\section*{Diffusivities from the AlN zone of a nitrided Fe--Al alloy}

\paragraph{Problem.} A thick, planar model Fe--Al alloy with initial Al fraction $N_B$ = 3.00 ± 0.03 \% is nitrided at constant temperature. The surface holds a dissolved N fraction $N_X$ = 20 ± 1 ppm. After 10000, 40000 and 90000 s the AlN zone is 33, 65 and 99 µm deep, each ± 1 µm. The Al content of the zone, divided by the initial content, is $A$ = 1.24 ± 0.01. These data are made for the exercise and rounded; the uncertainties are independent standard deviations. Find the diffusivities $D_X$ of N in the zone and $D_B$ of Al in the alloy.

\paragraph{Model.} Fractions are atoms per initial alloy atom, at fixed volume. The diffusivities are constant, and the precipitate $BX_\nu$ is immobile and has zero solubility product; AlN has $\nu=1$. Dissolved N and Al therefore both vanish at the front $x=\xi$. With $\varphi=D_X/D_B$ and $u=\gamma\sqrt{\varphi}$, the front and the dissolved fractions behind and ahead of it are
\begin{equation}
\xi=2\gamma\sqrt{D_Xt}=2u\sqrt{D_Bt},
\end{equation}
\begin{equation}
n_X=N_X\left[1-\frac{\operatorname{erf}\bigl(x/2\sqrt{D_Xt}\bigr)}{\operatorname{erf}\gamma}\right],\qquad
n_B=N_B\left[1-\frac{\operatorname{erfc}\bigl(x/2\sqrt{D_Bt}\bigr)}{\operatorname{erfc}u}\right].
\end{equation}
The advancing front binds all arriving atoms:
\begin{equation}
D_B\,\partial_xn_B\big|_{\xi^+}=AN_B\dot\xi,\qquad
-D_X\,\partial_xn_X\big|_{\xi^-}=\nu AN_B\dot\xi .
\end{equation}
Inserting the profiles gives one equation for each unknown:
\begin{equation}
\frac1A=F(u)=\sqrt\pi\,u\,e^{u^2}\operatorname{erfc}u,\qquad
\frac{N_X}{\nu N_BA}=G(\gamma)=\sqrt\pi\,\gamma\,e^{\gamma^2}\operatorname{erf}\gamma .
\end{equation}
Eliminating $A$ yields Wagner's condition
\begin{equation}
\frac{N_X}{\nu N_B}=\frac{e^{\gamma^2}\operatorname{erf}\gamma}{\sqrt\varphi\,e^{\varphi\gamma^2}\operatorname{erfc}(\gamma\sqrt\varphi)} .
\end{equation}
For $\gamma\to0$, $G\to2\gamma^2$. Then $u\to\infty$, where $F\to1$, gives $\xi^2=2N_XD_Xt/(\nu N_B)$, while $u\to0$, where $F\to\sqrt\pi\,u$, gives $\xi=\sqrt{\pi t/D_B}\,N_XD_X/(\nu N_B)$.

Both inversions are unique. $G$ is a product of increasing functions and runs from 0 to infinity. The substitution $y=u+s/2u$ in the integral for $\operatorname{erfc}u$ gives
\begin{equation}
F(u)=\int_0^\infty e^{-s-s^2/4u^2}\,ds,
\end{equation}
which increases from 0 to 1.

\paragraph{Inference.} A least-squares line $\xi=S\sqrt t$ through the origin has
\begin{equation}
S=\frac{\sum_i\xi_i\sqrt{t_i}}{\sum_it_i},\qquad
\sigma_S=\frac{\sigma_\xi}{\sqrt{\sum_it_i}} .
\end{equation}
Here $S$ = 0.329 ± 0.0027 µm s$^{-1/2}$, and each residual is smaller than $\sigma_\xi$. The two equations give $u$ = 1.21 and $\gamma$ = 0.0164, and the diffusivities follow from
\begin{equation}
D_B=\frac{S^2}{4u^2},\qquad D_X=\frac{S^2}{4\gamma^2}.
\end{equation}

\paragraph{Errors.} Logarithmic differentiation of $F$ and $G$ gives
\begin{equation}
m=\frac{d\ln F}{d\ln u}=1+2u^2(1-A),\qquad
n=\frac{d\ln G}{d\ln\gamma}=1+2\gamma^2+\frac{2\gamma^2}{G}.
\end{equation}
To first order,
\begin{equation}
\delta\ln D_B=2\,\delta\ln S+\frac2m\,\delta\ln A,
\end{equation}
\begin{equation}
\delta\ln D_X=2\,\delta\ln S+\frac2n\left(\delta\ln N_B+\delta\ln A-\delta\ln N_X\right).
\end{equation}
The independent terms add in quadrature. In the ratio $\varphi$ the error of $S$ cancels, and the two terms in $\delta\ln A$ must be combined before squaring:
\begin{equation}
\delta\ln\varphi=\frac2n\left(\delta\ln N_B-\delta\ln N_X\right)+\left(\frac2n-\frac2m\right)\delta\ln A .
\end{equation}

\paragraph{Result.}
$D_X$ = 100 ± 5.4 µm$^2$/s,
$D_B$ = 0.0185 ± 0.0010 µm$^2$/s, and
$\varphi$ = 5420 ± 370.
The factor $2/m$ = 6.64 makes the enrichment $A$ the largest error source for $D_B$; for $D_X$ it is the surface fraction $N_X$.

The front coefficient $\gamma$ rises with $\varphi$ along the limit $u\to0$, then bends over to the plateau of the limit $u\to\infty$, staying below both. It is computed from Wagner's condition with $N_X$ = 20 ppm, $N_B$ = 3.00 \% and $\nu=1$ held fixed. At the inferred $\varphi$, marked by the vertical line, $\gamma$ is still 10 \% below the plateau.

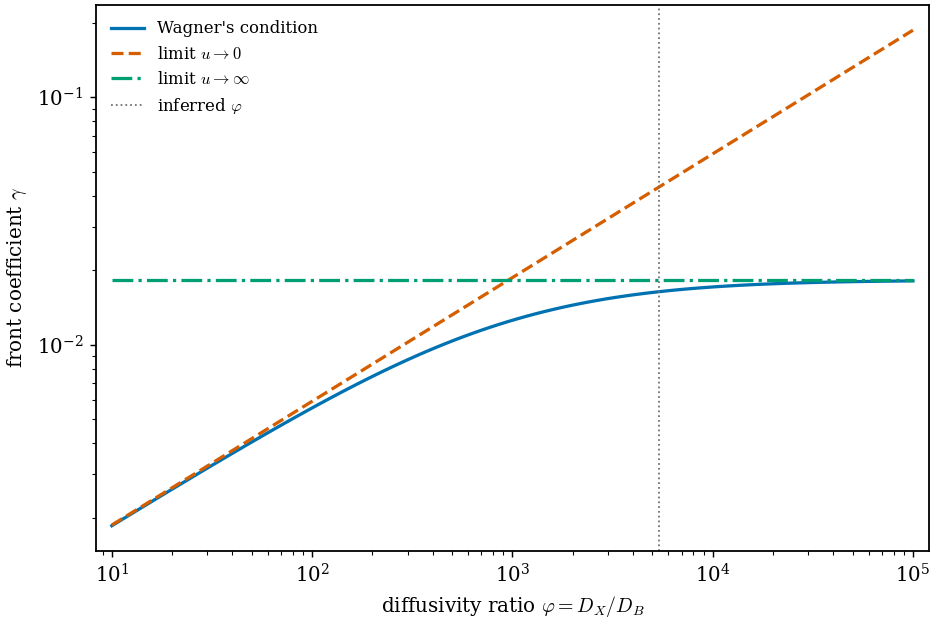

